\section{Elastic constants from diffuse scattering near Bragg points}

Thermal vibrations move scattered intensity out of the Bragg reflections into the reciprocal space between them. We derive the one-phonon part of this diffuse intensity, show that close to a reciprocal lattice point it is governed by the temperature and the elastic constants, and solve the resulting relations for the three constants of a cubic crystal.

\subsection{Premises and conventions}

\begin{enumerate}
\item The crystal has $N$ primitive cells of volume $v$, periodic boundary conditions and a fixed centre of mass. Lattice vectors are denoted by $\mathbf R$, and reciprocal lattice vectors $\mathbf G$ are defined by $e^{i\mathbf G\cdot\mathbf R}=1$. The allowed wave vectors form a grid with one point per volume $(2\pi)^3/(Nv)$. The crystal is taken large enough for this grid to contain the small wave vectors considered. We begin with one atom per cell, of mass $M$ and position $\mathbf R+\mathbf u_{\mathbf R}$, and lift this restriction afterwards.
\item The potential energy is quadratic in the displacements, with force constants of finite range. It is invariant under rigid translations and rotations, and the undisplaced crystal is free of stress. The crystal is stable: every homogeneous strain, and every periodic displacement pattern other than a rigid translation, raises the energy.
\item The vibrations are in thermal equilibrium at a temperature $T>0$. Angular brackets denote the quantum-mechanical thermal average.
\item The scattering is kinematic, that is, each wave is scattered once. The scattering vector $\mathbf Q=\mathbf k_{\rm in}-\mathbf k_{\rm out}$ is taken on the grid and written $\mathbf Q=\mathbf G+\mathbf q$, with $\mathbf q$ in the first Brillouin zone. An atom at $\mathbf r$ contributes the amplitude $f(\mathbf Q)e^{i\mathbf Q\cdot\mathbf r}$, where the smooth function $f$ is the X-ray form factor, the electron scattering amplitude or the coherent neutron scattering length.
\item All energy transfers are collected at fixed $\mathbf Q$, so that the intensity is the thermal average of the squared modulus of the instantaneous amplitude.
\end{enumerate}
Repeated Cartesian indices $i,j,k,l$ are summed. We write $q=|\mathbf q|$, $G=|\mathbf G|$, $\mathbf n=\mathbf q/q$ and $\hat{\mathbf G}=\mathbf G/G$.

\subsection{The one-phonon term}

All displacement components commute with one another, so the exponentials in the amplitude and in its conjugate can be combined. Premises 4 and 5 then give
\begin{equation}
I(\mathbf Q)=|f|^2\sum_{\mathbf R,\mathbf R'}e^{i\mathbf Q\cdot(\mathbf R-\mathbf R')}
\left\langle e^{iX}\right\rangle,
\qquad X=\mathbf Q\cdot(\mathbf u_{\mathbf R}-\mathbf u_{\mathbf R'}).
\label{eq:start}
\end{equation}
The coordinate of a harmonic oscillator in thermal equilibrium has a Gaussian distribution with zero mean. The quantity $X$ is a linear combination of independent normal coordinates and is therefore Gaussian too, so that $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. Define
\begin{equation}
2W=\left\langle(\mathbf Q\cdot\mathbf u_{\mathbf R})^2\right\rangle,
\qquad
\Gamma(\mathbf R-\mathbf R')=\left\langle(\mathbf Q\cdot\mathbf u_{\mathbf R})(\mathbf Q\cdot\mathbf u_{\mathbf R'})\right\rangle .
\end{equation}
By the periodicity of the lattice, $W$ is the same at all sites and $\Gamma$ is a function of the difference of its two sites. Expanding the square gives $\langle X^2\rangle=4W-2\Gamma$, and Eq.~\eqref{eq:start} becomes
\begin{equation}
I(\mathbf Q)=|F(\mathbf Q)|^2\sum_{\mathbf R,\mathbf R'}e^{i\mathbf Q\cdot(\mathbf R-\mathbf R')}\,e^{\Gamma(\mathbf R-\mathbf R')},
\qquad F(\mathbf Q)=f(\mathbf Q)\,e^{-W(\mathbf Q)} .
\label{eq:gauss}
\end{equation}
The structure factor $F$ thus includes the Debye--Waller factor, and we abbreviate $F(\mathbf G)$ by $F_{\mathbf G}$. The series $e^\Gamma=1+\Gamma+\Gamma^2/2+\cdots$ divides the intensity into terms $I_0+I_1+I_2+\cdots$, called the zero-phonon, one-phonon and multiphonon terms. In what follows, the diffuse intensity means the one-phonon term $I_1$.

The sum $\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}$ equals $N$ at a reciprocal lattice point and vanishes at the other grid points. Hence $I_0=N^2|F_{\mathbf G}|^2$ at $\mathbf Q=\mathbf G$ and $I_0=0$ elsewhere on the grid: this is the Bragg scattering. Multiplying by the volume per grid point gives the Bragg intensity integrated over reciprocal space,
\begin{equation}
B_{\mathbf G}=\frac{(2\pi)^3}{v}\,N|F_{\mathbf G}|^2 .
\label{eq:bragg}
\end{equation}

To evaluate $I_1$, expand the displacements in plane waves,
\begin{equation}
\mathbf u_{\mathbf R}=\frac{1}{\sqrt N}\sum_{\mathbf q\neq0}\tilde{\mathbf u}_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf R},
\qquad \tilde{\mathbf u}_{-\mathbf q}=\tilde{\mathbf u}_{\mathbf q}^{*},
\qquad S_{ik}(\mathbf q)=\left\langle\tilde u_{\mathbf q,i}\,\tilde u_{\mathbf q,k}^{*}\right\rangle .
\label{eq:fourier}
\end{equation}
The term $\mathbf q=0$ is absent because the centre of mass is fixed. The part of Eq.~\eqref{eq:gauss} that is linear in $\Gamma$ is the average of a squared modulus. In it the lattice sum selects the wave of wave vector $-\mathbf q$, since $e^{i\mathbf Q\cdot\mathbf R}=e^{i\mathbf q\cdot\mathbf R}$:
\begin{equation}
I_1=|F|^2\Bigl\langle\Bigl|\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}\,\mathbf Q\cdot\mathbf u_{\mathbf R}\Bigr|^2\Bigr\rangle
=N|F|^2\left\langle|\mathbf Q\cdot\tilde{\mathbf u}_{-\mathbf q}|^2\right\rangle
=N|F|^2\,\mathbf Q\cdot S(-\mathbf q)\cdot\mathbf Q .
\label{eq:one}
\end{equation}
The diffuse intensity at $\mathbf G+\mathbf q$ therefore measures the mean square amplitude of one displacement wave, projected on $\mathbf Q$.

\subsection{Thermal amplitude of a lattice wave}

By premise 2 the potential energy is
\begin{equation}
U=\frac12\sum_{\mathbf R,\mathbf R'}\mathbf u_{\mathbf R}\cdot\Phi(\mathbf R-\mathbf R')\cdot\mathbf u_{\mathbf R'} .
\end{equation}
The force constants are second derivatives of $U$, so $\Phi_{ik}(\mathbf R)=\Phi_{ki}(-\mathbf R)$. Each site of a Bravais lattice is a centre of inversion, so $\Phi(-\mathbf R)=\Phi(\mathbf R)$, and each matrix $\Phi(\mathbf R)$ is symmetric. A rigid translation produces no force, so $\sum_{\mathbf R}\Phi(\mathbf R)=0$. Inserting Eq.~\eqref{eq:fourier} and using these properties, we obtain
\begin{equation}
U=\frac12\sum_{\mathbf q}\tilde{\mathbf u}_{\mathbf q}^{*}\cdot K(\mathbf q)\cdot\tilde{\mathbf u}_{\mathbf q},
\qquad
K(\mathbf q)=\sum_{\mathbf R}\Phi(\mathbf R)e^{-i\mathbf q\cdot\mathbf R}
=-\sum_{\mathbf R\neq0}\Phi(\mathbf R)\,(1-\cos\mathbf q\cdot\mathbf R).
\label{eq:K}
\end{equation}
The stiffness matrix $K(\mathbf q)$ is real, symmetric and even in $\mathbf q$, and by stability it is positive definite for $\mathbf q\neq0$. It has three real orthonormal eigenvectors $\mathbf e_p$, the polarisations, with eigenvalues $\kappa_p=M\omega_p^2$.

For a pair of waves $\pm\mathbf q$, write $\mathbf e_p\cdot\tilde{\mathbf u}_{\mathbf q}=(\xi+i\eta)/\sqrt2$ with real $\xi$ and $\eta$. The pair contributes $\kappa_p(\xi^2+\eta^2)/2$ to the potential energy and $M(\dot\xi^2+\dot\eta^2)/2$ to the kinetic energy. Thus $\xi$ and $\eta$ are independent oscillators of frequency $\omega_p$, and $\langle|\mathbf e_p\cdot\tilde{\mathbf u}_{\mathbf q}|^2\rangle=\langle\xi^2\rangle$. If $\mathbf q$ is equivalent to $-\mathbf q$, the amplitude is real and is itself a single such oscillator. The mean energy of an oscillator is $(\hbar\omega/2)\coth(\hbar\omega/2k_BT)$, and by the virial theorem half of it is the potential energy $\kappa\langle\xi^2\rangle/2$. Its variance is therefore
\begin{equation}
\sigma(\kappa)=\frac{k_BT}{\kappa}\,x\coth x,
\qquad x=\frac{\hbar\omega}{2k_BT}=\frac{\hbar}{2k_BT}\sqrt{\frac{\kappa}{M}} .
\label{eq:sigma}
\end{equation}
Different polarisations are uncorrelated, so
\begin{equation}
S_{ik}(\mathbf q)=\sum_{p=1}^{3}\sigma(\kappa_p)\,e_{p,i}\,e_{p,k}=S_{ik}(-\mathbf q).
\label{eq:S}
\end{equation}

Replacing $x\coth x$ by 1 in Eq.~\eqref{eq:S} gives the equipartition value $k_BT K^{-1}$. The difference can be bounded with the partial-fraction series
\begin{equation}
x\coth x=1+\sum_{m=1}^{\infty}\frac{2x^2}{x^2+\pi^2m^2}.
\end{equation}
Each term is positive and less than $2x^2/(\pi^2m^2)$, and $\sum_m m^{-2}=\pi^2/6$, so $1\le x\coth x\le1+x^2/3$. The product $(k_BT/\kappa)(x^2/3)=\hbar^2/(12Mk_BT)$ is independent of the frequency. Summing over the polarisations gives
\begin{equation}
0\le\mathbf Q\cdot\left[S(\mathbf q)-k_BT\,K^{-1}(\mathbf q)\right]\cdot\mathbf Q\le\frac{\hbar^2Q^2}{12Mk_BT}.
\label{eq:bound}
\end{equation}
At any fixed $T>0$ the quantum part of $S$ thus stays bounded as $q\to0$.

\subsection{The long-wave limit}

Because the force constants have finite range, the cosine in Eq.~\eqref{eq:K} can be expanded term by term:
\begin{equation}
K(\mathbf q)=-\frac{q^2}{2}\sum_{\mathbf R}\Phi(\mathbf R)\,(\mathbf n\cdot\mathbf R)^2+O(q^4).
\label{eq:Kexp}
\end{equation}
The coefficient of $q^2$ is fixed by the elastic constants. In a stress-free crystal whose energy is invariant under rotations, the energy density of a slowly varying displacement field is, to lowest order in the gradients, a quadratic form in the strain. This form defines the elastic constants:
\begin{equation}
\psi=\frac12\,C_{ijkl}\,\varepsilon_{ij}\varepsilon_{kl},
\qquad \varepsilon_{ij}=\frac12\left(\partial_ju_i+\partial_iu_j\right),
\qquad C_{ijkl}=C_{jikl}=C_{klij}.
\label{eq:elastic}
\end{equation}

We compute the energy of the static wave $\mathbf u=\mathbf b\cos\mathbf q\cdot\mathbf r$, with $\mathbf b$ real and $q$ small, in two ways. On the lattice its amplitudes are $\tilde{\mathbf u}_{\pm\mathbf q}=\sqrt N\,\mathbf b/2$, and Eq.~\eqref{eq:K} gives $U=(N/4)\,\mathbf b\cdot K\cdot\mathbf b$. In Eq.~\eqref{eq:elastic} the index symmetries allow $\varepsilon_{ij}$ to be replaced by $\partial_ju_i=-q\,b_in_j\sin\mathbf q\cdot\mathbf r$. The squared sine averages to $1/2$ over the volume $Nv$, so
\begin{equation}
U=\frac{Nv}{4}\,q^2\,\mathbf b\cdot\Lambda\cdot\mathbf b,
\qquad \Lambda_{ik}(\mathbf n)=C_{ijkl}\,n_jn_l .
\label{eq:Lambda}
\end{equation}
The matrix $\Lambda$ is the Christoffel matrix. It is symmetric, and it is positive definite because a wave with $\mathbf b\neq0$ has a nonzero strain. The two energies agree at order $q^2$ for every $\mathbf b$, and two symmetric matrices with the same quadratic form are equal. Together with Eq.~\eqref{eq:Kexp} this gives
\begin{equation}
K(\mathbf q)=v\,q^2\Lambda(\mathbf n)+O(q^4).
\label{eq:KL}
\end{equation}
Inverting, and using Eq.~\eqref{eq:bound} for the quantum part, we find
\begin{equation}
S(\mathbf q)=\frac{k_BT}{v\,q^2}\left[\Lambda^{-1}(\mathbf n)+O(q^2)\right].
\label{eq:Slim}
\end{equation}

Now insert Eq.~\eqref{eq:Slim} into Eq.~\eqref{eq:one}, for a reflection with $\mathbf G\neq0$ and $F_{\mathbf G}\neq0$. The remaining factor $|F(\mathbf Q)|^2Q_iQ_k$ is smooth and tends to its value at $\mathbf G$. The leading term for small $q$ is therefore
\begin{equation}
\boxed{\,I_1(\mathbf G+\mathbf q)=N|F_{\mathbf G}|^2\,\frac{k_BT}{v\,q^2}\;\mathbf G\cdot\Lambda^{-1}(\mathbf n)\cdot\mathbf G\,}
\label{eq:main}
\end{equation}
Besides premises 1 to 5, the expansions used are those for $q$ small compared with $G$, with the inverse range of the forces and with the scale on which $F$ varies, and for $\hbar\omega_p\ll k_BT$ at the wave vector $\mathbf q$. The relative correction of order $q$ comes from the linear Taylor term of $|F|^2Q_iQ_k$. That term is odd in $\mathbf q$, whereas $S$ is even, so the mean of the intensities at $\mathbf G+\mathbf q$ and $\mathbf G-\mathbf q$ obeys Eq.~\eqref{eq:main} with a relative correction of order $q^2$.

The atomic mass does not appear in $\Lambda$. The directional dependence is contained in the compliance
\begin{equation}
J(\hat{\mathbf G},\mathbf n)=\hat{\mathbf G}\cdot\Lambda^{-1}(\mathbf n)\cdot\hat{\mathbf G}
=\sum_{p=1}^{3}\frac{(\hat{\mathbf G}\cdot\mathbf e_p)^2}{\lambda_p},
\label{eq:J}
\end{equation}
where $\lambda_p$ and $\mathbf e_p$ are now the eigenvalues and eigenvectors of $\Lambda$. A wave polarised perpendicular to $\mathbf G$ contributes nothing to Eq.~\eqref{eq:main}, and if $\hat{\mathbf G}$ is an eigenvector, $1/J$ is its eigenvalue. The surfaces of constant intensity around $\mathbf G$ are similar to one another, with a radius proportional to $\sqrt J$ in each direction. Division by the integrated Bragg intensity \eqref{eq:bragg} removes $N$, $v$ and $F_{\mathbf G}$:
\begin{equation}
\frac{I_1(\mathbf G+\mathbf q)}{B_{\mathbf G}}=\frac{k_BT}{(2\pi)^3}\,\frac{G^2}{q^2}\,J(\hat{\mathbf G},\mathbf n).
\label{eq:abs}
\end{equation}
This ratio yields $J$ in absolute units from the temperature and the scattering geometry.

\subsection{Several atoms per cell}

Let the cell contain atoms $\mu=1,2,\dots$ at positions $\boldsymbol\tau_\mu$, with amplitudes $f_\mu$ and Debye--Waller exponents $W_\mu$. Expand their displacements as in Eq.~\eqref{eq:fourier}, with the phases $e^{i\mathbf q\cdot(\mathbf R+\boldsymbol\tau_\mu)}$ and with the relative motions at $\mathbf q=0$ included. The Gaussian average applies to each pair of atoms, and for $\mathbf q\neq0$ the steps that led to Eq.~\eqref{eq:one} give
\begin{equation}
I_1=N\Bigl\langle\Bigl|\sum_\mu f_\mu e^{-W_\mu}e^{i\mathbf G\cdot\boldsymbol\tau_\mu}\,\mathbf Q\cdot\tilde{\mathbf u}_{\mu,-\mathbf q}\Bigr|^2\Bigr\rangle .
\label{eq:basis}
\end{equation}
Split the amplitudes into a common translation and relative displacements, $\tilde{\mathbf u}_{\mu,-\mathbf q}=\mathbf t+\mathbf w_\mu$ with $\mathbf w_1=0$. In these variables the Hermitian stiffness matrix has blocks $K_{tt}$, $K_{tw}$, $K_{wt}=K_{tw}^\dagger$ and $K_{ww}$. A rigid translation produces no force, so $K_{tt}$ and $K_{tw}$ vanish at $q=0$. The block $K_{tt}$ is non-negative for both signs of $\mathbf q$ and so has no linear term. Hence $K_{tt}=O(q^2)$ and $K_{tw}=O(q)$, while $K_{ww}$ is positive definite at $q=0$ by stability.

The inequality for $x\coth x$ holds for each normal mode, so the covariance is again $k_BT$ times the inverse stiffness matrix, plus a bounded part. Block inversion gives, apart from that part,
\begin{equation}
\langle\mathbf t\,\mathbf t^\dagger\rangle=k_BT\,K_{\rm eff}^{-1},
\qquad K_{\rm eff}=K_{tt}-K_{tw}K_{ww}^{-1}K_{wt}.
\end{equation}
The matrix $K_{\rm eff}$ is the stiffness that remains when the energy is minimised over $\mathbf w$ at fixed $\mathbf t$, the minimum lying at $\mathbf w=-K_{ww}^{-1}K_{wt}\mathbf t$. We define the elastic constants with the atoms in the cell relaxed in this way. The comparison of energies that gave Eq.~\eqref{eq:KL} then gives $K_{\rm eff}=vq^2\Lambda$ to leading order.

Thus $\langle\mathbf t\,\mathbf t^\dagger\rangle$ is of order $q^{-2}$. Since $K_{ww}^{-1}K_{wt}=O(q)$, the other blocks of the inverse give, again apart from the bounded part,
\begin{equation}
\begin{aligned}
\langle\mathbf w\,\mathbf t^\dagger\rangle&=-k_BT\,K_{ww}^{-1}K_{wt}K_{\rm eff}^{-1}=O(q^{-1}),\\
\langle\mathbf w\,\mathbf w^\dagger\rangle&=k_BT\left[K_{ww}^{-1}+K_{ww}^{-1}K_{wt}K_{\rm eff}^{-1}K_{tw}K_{ww}^{-1}\right]=O(1).
\end{aligned}
\end{equation}
The leading term of Eq.~\eqref{eq:basis} is obtained by replacing every amplitude by $\mathbf t$. It is Eq.~\eqref{eq:main} with the structure factor
\begin{equation}
F_{\mathbf G}=\sum_\mu f_\mu(\mathbf G)\,e^{-W_\mu(\mathbf G)}\,e^{i\mathbf G\cdot\boldsymbol\tau_\mu}.
\end{equation}

\subsection{Cubic crystals}

Take the coordinate axes along the cube edges, of length $a$, so that the reflection $hkl$ has $\mathbf G=(2\pi/a)(h,k,l)$. In Voigt notation the nonzero elastic constants are $C_{1111}=C_{11}$, $C_{1122}=C_{12}$, $C_{1212}=C_{44}$ and those related to them by permuting the axes or by the index symmetries. Equation~\eqref{eq:Lambda} gives
\begin{equation}
\Lambda_{11}=C_{11}n_1^2+C_{44}(n_2^2+n_3^2),
\qquad \Lambda_{12}=(C_{12}+C_{44})\,n_1n_2,
\label{eq:cubic}
\end{equation}
and the other elements follow by cyclic permutation.

For $\mathbf n=(\cos\varphi,\sin\varphi,0)$ the elements $\Lambda_{13}$ and $\Lambda_{23}$ vanish, so for a reflection $hk0$ it suffices to invert the upper $2\times2$ block. With $\cos^4\varphi+\sin^4\varphi=1-2\sin^2\varphi\cos^2\varphi$, its determinant is
\begin{equation}
\Delta=C_{11}C_{44}+(C_{11}+C_{12})(C_{11}-C_{12}-2C_{44})\sin^2\varphi\cos^2\varphi .
\end{equation}
The inverse block has the diagonal elements $\Lambda_{22}/\Delta$ and $\Lambda_{11}/\Delta$ and the off-diagonal element $-\Lambda_{12}/\Delta$. Projecting it on $\hat{\mathbf G}=(1,0,0)$ and on $\hat{\mathbf G}=(1,1,0)/\sqrt2$ gives
\begin{align}
J_{h00}(\varphi)&=\frac{C_{11}\sin^2\varphi+C_{44}\cos^2\varphi}{\Delta},\\
J_{hh0}(\varphi)&=\frac{C_{11}+C_{44}-2(C_{12}+C_{44})\sin\varphi\cos\varphi}{2\Delta}.
\end{align}
At $\varphi=0$ and $\pi/2$ the determinant is $C_{11}C_{44}$, and at $\varphi=\pm\pi/4$ it factorises as $(C_{11}-C_{12})(C_{11}+C_{12}+2C_{44})/4$. These directions define four scans:
\begin{equation}
\begin{aligned}
h00,\ \mathbf q\parallel[100]:&\qquad J_1=\frac{1}{C_{11}},\\
h00,\ \mathbf q\parallel[010]:&\qquad J_2=\frac{1}{C_{44}},\\
hh0,\ \mathbf q\parallel[1\bar10]:&\qquad J_3=\frac{2}{C_{11}-C_{12}},\\
hh0,\ \mathbf q\parallel[110]:&\qquad J_4=\frac{2}{C_{11}+C_{12}+2C_{44}}.
\end{aligned}
\label{eq:four}
\end{equation}
In each scan $\hat{\mathbf G}$ is an eigenvector of $\Lambda$, because the block is diagonal in the first two and has equal diagonal elements in the last two. Each scan therefore isolates one wave: a longitudinal wave in scans 1 and 4, and a transverse wave in scans 2 and 3.

The first three scans determine the constants, and the fourth supplies a consistency condition:
\begin{equation}
C_{11}=\frac1{J_1},\qquad C_{44}=\frac1{J_2},\qquad C_{12}=\frac1{J_1}-\frac2{J_3},
\qquad \frac1{J_1}+\frac1{J_2}=\frac1{J_3}+\frac1{J_4}.
\label{eq:invert}
\end{equation}
Both sides of the last relation equal $C_{11}+C_{44}$, the trace of the block, which is independent of $\varphi$.

Ratios of the constants can be found without an absolute intensity scale. For two scans around the same reflection, at equal $q$, the prefactor in Eq.~\eqref{eq:main} cancels. The ratios of transverse to longitudinal intensity are
\begin{equation}
r_1=\frac{J_2}{J_1}=\frac{C_{11}}{C_{44}},
\qquad r_2=\frac{J_3}{J_4}=\frac{C_{11}+C_{12}+2C_{44}}{C_{11}-C_{12}} .
\end{equation}
Since $r_1+1=(C_{11}+C_{44})/C_{44}$ and $r_2+1=2(C_{11}+C_{44})/(C_{11}-C_{12})$, the Zener anisotropy ratio $A$, defined as the quotient of the two shear moduli, is
\begin{equation}
A=\frac{2C_{44}}{C_{11}-C_{12}}=\frac{r_2+1}{r_1+1}.
\label{eq:zener}
\end{equation}
An elastically isotropic crystal, $A=1$, has the same intensity ratio at both reflections. For $A>1$ the ratio at $hh0$ is the larger.

\subsection{Numerical illustration: a strongly anisotropic cubic metal}

Consider a single crystal of a model face-centred cubic wiring metal with the assumed parameters $a=0.36$~nm, $M=60$~amu, $C_{11}=170$~GPa, $C_{12}=120$~GPa and $C_{44}=75$~GPa. All results below belong to this model. Its primitive cell has the volume $v=a^3/4$, and its anisotropy ratio is $A=3$. We compute the one-phonon intensity at finite $q$ from the lattice dynamics and then analyse it with the limiting law \eqref{eq:main}.

Assume that the forces act between nearest neighbours. For the neighbour at $(a/2)(1,1,0)$, cubic symmetry allows the form
\begin{equation}
\Phi=-\begin{pmatrix}\alpha&\gamma&0\\ \gamma&\alpha&0\\ 0&0&\beta\end{pmatrix},
\end{equation}
and it generates the matrices of the other eleven neighbours. With $c_j=\cos(q_ja/2)$ and $s_j=\sin(q_ja/2)$, the sum in Eq.~\eqref{eq:K} gives
\begin{equation}
K_{11}=4\alpha\,(2-c_1c_2-c_1c_3)+4\beta\,(1-c_2c_3),
\qquad K_{12}=4\gamma\,s_1s_2,
\label{eq:fcc}
\end{equation}
and their cyclic permutations. To second order these are $a^2[\alpha q_1^2+(\alpha+\beta)(q_2^2+q_3^2)/2]$ and $a^2\gamma\,q_1q_2$. Comparison with Eqs.~\eqref{eq:KL} and \eqref{eq:cubic} fixes
\begin{equation}
\alpha=\frac{aC_{11}}{4},\qquad \beta=\frac{a(2C_{44}-C_{11})}{4},\qquad \gamma=\frac{a(C_{12}+C_{44})}{4},
\end{equation}
that is, $\alpha=15.3$~N/m, $\beta=-1.80$~N/m and $\gamma=17.55$~N/m.

Along the four scans $\hat{\mathbf G}$ is also an eigenvector of $K$, with the eigenvalue $K_{11}$ in scans 1 and 2 and $K_{11}+K_{12}$ in scans 3 and 4. Labelling these eigenvalues by the scan and setting $y=qa/(2\sqrt2)$, we have
\begin{equation}
\begin{aligned}
\kappa_1&=4aC_{11}\sin^2(qa/4),\\
\kappa_2&=4aC_{44}\sin^2(qa/4),\\
\kappa_3&=a(C_{11}-C_{12}-C_{44})\sin^2y+2aC_{44}(1-\cos y),\\
\kappa_4&=a(C_{11}+C_{12}+C_{44})\sin^2y+2aC_{44}(1-\cos y).
\end{aligned}
\end{equation}
Let $P$ be the reduced intensity $I_1/(N|F(\mathbf Q)|^2)$, averaged over $\mathbf Q=\mathbf G\pm\mathbf q$. The cross terms in Eq.~\eqref{eq:one} cancel in this average, leaving $\mathbf G\cdot S\cdot\mathbf G+\mathbf q\cdot S\cdot\mathbf q$. For scan $m$, Eq.~\eqref{eq:S} then gives
\begin{equation}
P_m=G^2\sigma(\kappa_m)+q^2\sigma(\kappa_L),
\label{eq:P}
\end{equation}
where $\kappa_L$ belongs to the longitudinal wave at the same $\mathbf q$. By cubic symmetry it is $\kappa_1$ in scans 1 and 2 and $\kappa_4$ in scans 3 and 4. The limiting law predicts the value $P_m^{\rm lim}$, and applying that law to $P_m$ yields an apparent modulus $E_m$:
\begin{equation}
P_m^{\rm lim}=\frac{k_BT\,G^2}{v\,q^2}\,J_m,
\qquad E_m(q)=\frac{k_BT\,G^2}{v\,q^2P_m}.
\end{equation}

Take $T=300$~K, for which $k_BT/v=0.355$~GPa, the reflections $200$ and $220$, and $q=0.1\,(2\pi/a)=1.75$~nm$^{-1}$. The results are as follows.
\begin{center}
\begin{tabular}{ccccccc}
\hline
Scan & Reflection & Direction of $\mathbf q$ & $1/J_m$ (GPa) & $P_m^{\rm lim}$ & $P_m$ & $E_m$ (GPa)\\
\hline
1 & $200$ & $[100]$ & 170.00 & 0.8355 & 0.8473 & 167.64\\
2 & $200$ & $[010]$ & 75.00 & 1.894 & 1.914 & 74.20\\
3 & $220$ & $[1\bar10]$ & 25.00 & 11.36 & 11.35 & 25.03\\
4 & $220$ & $[110]$ & 220.00 & 1.291 & 1.317 & 215.69\\
\hline
\end{tabular}
\end{center}
The soft shear wave of scan 3 gives the strongest scattering. The intensity ratios are $P_2/P_1=2.26$ and $P_3/P_4=8.62$. Used for $r_1$ and $r_2$ in Eq.~\eqref{eq:zener}, they give $A=2.95$ without an absolute scale.

Applying the limiting law to the lattice intensities $P_m$ returns the true moduli $1/J_m$ in the limit $q\to0$. The figure shows the ratio $E_mJ_m$ against $qa/2\pi$ for the four scans of the model at $T=300$~K; the table corresponds to $qa/2\pi=0.1$. The curves leave unity quadratically in $q$, fastest for the longitudinal wave of scan 4, while the soft shear wave of scan 3 stays closest to the limit and alone gives an apparent modulus that is too high.

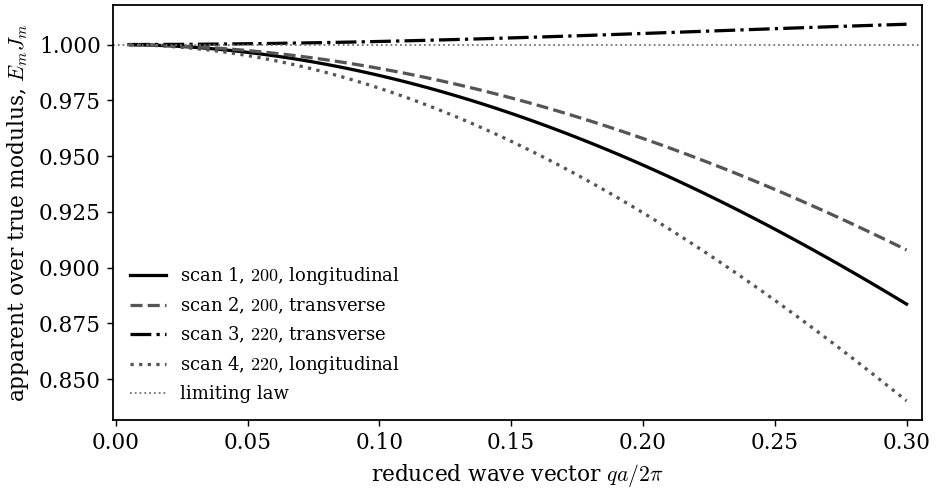

The largest relative deviation of an apparent modulus from $1/J_m$ is 2.0 percent. At half the wave vector it is smaller by a factor of 3.96, in keeping with a correction of order $q^2$. Each $\kappa_m$ is even in $q$ and $x\coth x$ is even in $x$, so $E_m(q)$ has an expansion in powers of $q^2$, and the combination
\begin{equation}
\frac{4E_m(q/2)-E_m(q)}{3}=\frac{1}{J_m}+O(q^4)
\end{equation}
removes the leading correction. Inserting these extrapolated moduli into Eq.~\eqref{eq:invert} gives $C_{11}=169.99$~GPa, $C_{12}=119.99$~GPa and $C_{44}=75.00$~GPa, and the two sides of the consistency condition are 244.99~GPa and 244.99~GPa. The diffuse intensities near two Bragg points thus return all three elastic constants of the model to within one part in a thousand.